# Clustered breakdown: response to area, thickness spread and projection point

## Model

I ask how the lifetime distribution of a model HfO₂ gate stack responds when one condition changes. Its parameters are assumed, so the numbers belong to the model.

Breakdowns in a chip are Poisson events with mean number $gx$, where $x=(t/\eta)^b$, $t$ is the stress time and $\eta$ a time scale. The first event ends the chip's life. The oxide is uniform within a chip but departs by $\delta$ from a fixed reference thickness. I take $g=e^{-\delta/\lambda}$, with $b$ independent of thickness, and let $g$ be gamma distributed over the wafer with mean 1 and shape $a$. I assume $a$ = 2, $b$ = 1.5 and $\lambda$ = 0.05 nm.

The surviving fraction is

$$S=\int_0^\infty \frac{a^a g^{a-1}e^{-ag}}{\Gamma(a)}\,e^{-gx}\,dg=(1+y)^{-a},\qquad y=\frac xa .$$

With the failed fraction $F=1-S$ and $H=-\ln S=a\ln(1+y)$, the Weibull plot shows $W=\ln H$ against $\ln t$. Its local slope is

$$\beta=\frac{dW}{d\ln t}=\frac{b\,y}{(1+y)\ln(1+y)} .$$

To compare at equal $F$, I substitute $y=e^{H/a}-1$ and define $\varphi(u)=(e^u-1)/u=\int_0^1e^{us}ds$, an increasing function. The time to reach $F$ and the slope there are

$$t_F=\eta\,[H\varphi(H/a)]^{1/b},\qquad \beta=b\,\varphi(-H/a).$$

So $\beta$ falls from $b$ towards zero as $H$ grows. At $F$ = 0.0001, 0.5 and 0.99 it is 1.50, 1.27 and 0.586.

The moments $\langle g^s\rangle=\Gamma(a+s)/[a^s\Gamma(a)]$ give the mean and standard deviation of the thickness,

$$\langle\delta\rangle=\lambda[\ln a-\psi(a)],\qquad \sigma=\lambda\sqrt{\psi'(a)},$$

where $\psi$ is the digamma function. Here $\sigma$ = 0.0402 nm.

## Predictions

Each of my first four changes replaces $x$ by $mx$ and $a$ by $a'$. The lifetime is then multiplied by

$$r=\left[\frac{\varphi(H/a')}{m\,\varphi(H/a)}\right]^{1/b}. \tag{1}$$

Since $\ln\varphi(u)=u/2+O(u^2)$, to first order in $H/a$ and $H/a'$

$$\ln r\approx-\frac{\ln m}{b}+\frac{H}{2b}\left(\frac1{a'}-\frac1a\right). \tag{2}$$

The mean count thus sets the early response, and the shape enters in proportion to $H$.

**A. I enlarge the oxide area by $k$ = 10.** The added area shares the chip's $g$, so $m=k$ and $a'=a$. Every lifetime should shrink by the factor $k^{-1/b}$ = 0.215. The plot moves sideways, with unchanged slope at a given $F$.

**B. I build the same total area from $k$ independent chips.** The system fails with its first chip, so it survives with probability $S^k=[1+kx/(ka)]^{-ka}$. Hence $m=k$ and $a'=ka$. Independent draws give more chances to include a thin oxide, and (1) puts every lifetime below that of A. From (2) I expect a median ratio of 0.194.

**C. I halve $\sigma$, keeping $g$ gamma distributed with mean 1.** Because $\psi'(a)=\sum_{j\ge0}(a+j)^{-2}$ decreases with $a$, the shape must rise; solving $\psi'(a')=\psi'(a)/4$ gives $a'$ = 6.69. The plot straightens, and by (1) every lifetime shortens, with $r\to1$ as $F\to0$. The same mean number of breakdowns is now shared among more chips. I expect a median ratio of 0.922.

**D. I halve $\sigma$ at fixed mean thickness.** The sum above exceeds $1/a$, so $\ln a-\psi(a)$ decreases with $a$. Case C therefore also thinned the mean oxide, by 0.00969 nm. Restoring that thickness multiplies every $g$ by

$$m=\exp\{[\ln a'-\psi(a')]-[\ln a-\psi(a)]\},$$

which is 0.824. Early lifetimes should now grow by $m^{-1/b}$ = 1.14, and the median by a factor of 1.05. At large $H$, (1) gives $\ln r\sim(H/b)(1/a'-1/a)<0$, so the response must change sign.

## Calculation

I evaluate (1) without expansion, together with the new median slope.

| Change | $r$ at $F$ = 0.0001 | $r$ at $F$ = 0.5 | $r$ at $F$ = 0.99 | Median slope |
|---|---|---|---|---|
| A | 0.215 | 0.215 | 0.215 | 1.27 |
| B | 0.215 | 0.194 | 0.0939 | 1.47 |
| C | 1.00 | 0.919 | 0.514 | 1.42 |
| D | 1.14 | 1.05 | 0.584 | 1.42 |

The signs are as predicted, and the median estimates agree within 1%. In D, $r=1$ at $F$ = 0.649: the tighter thickness distribution delays the early failures and advances the late ones.

Only the curve for D crosses $r=1$ when I plot (1) against $F$ for all four changes, with $a$ = 2, $b$ = 1.5 and $k$ = 10. On the logarithmic axis it runs parallel to C, which starts at 1 and falls, because the two differ by the constant factor 1.14. A stays flat at 0.215, while B starts from that value and drops to 0.0939 at $F$ = 0.99.

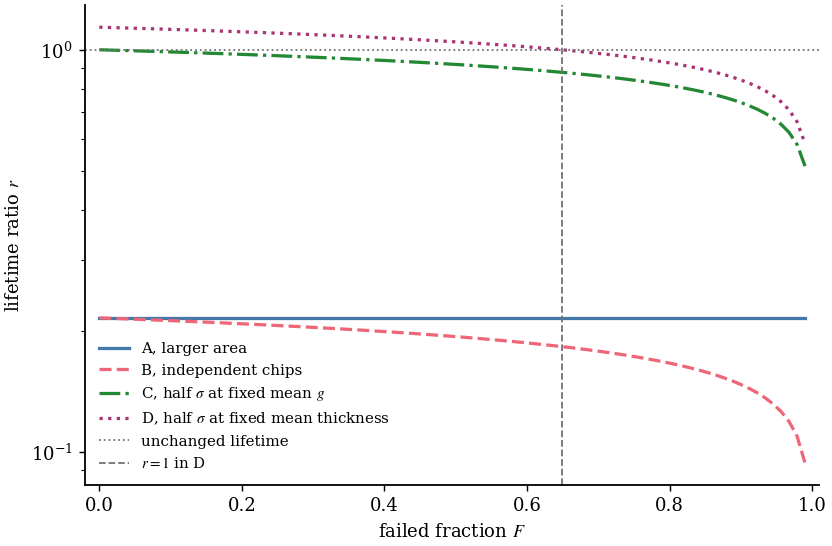

## Moving the projection point

Finally I keep the original stack and project the lifetime at $F_1$ = 0.0001 along the tangent to the Weibull plot at $F_0>F_1$. I raise $F_0$ from 0.1 to 0.5. With subscripts marking the two points, the projected time $t_p$ obeys

$$\ln\frac{t_p}{t_{F_1}}=-\int_{W_1}^{W_0}\left(\frac1{\beta_0}-\frac1\beta\right)dW .$$

Since $\beta>\beta_0$ inside the interval, the projection is too short. Raising $F_0$ increases both the integrand and the interval, so it becomes shorter still. Using $1/\beta\approx(1+H/2a)/b$, I estimate

$$\ln\frac{t_p}{t_{F_1}}\approx-\frac{H_0\ln(H_0/H_1)-H_0+H_1}{2ab},$$

which predicts that $t_p/t_{F_1}$ drops from 0.901 to 0.404. The unexpanded tangent, $t_p=t_{F_0}(H_1/H_0)^{1/\beta_0}$, gives 0.900 and 0.382. Projecting from the median thus underestimates the model's early lifetime by a factor of 2.62.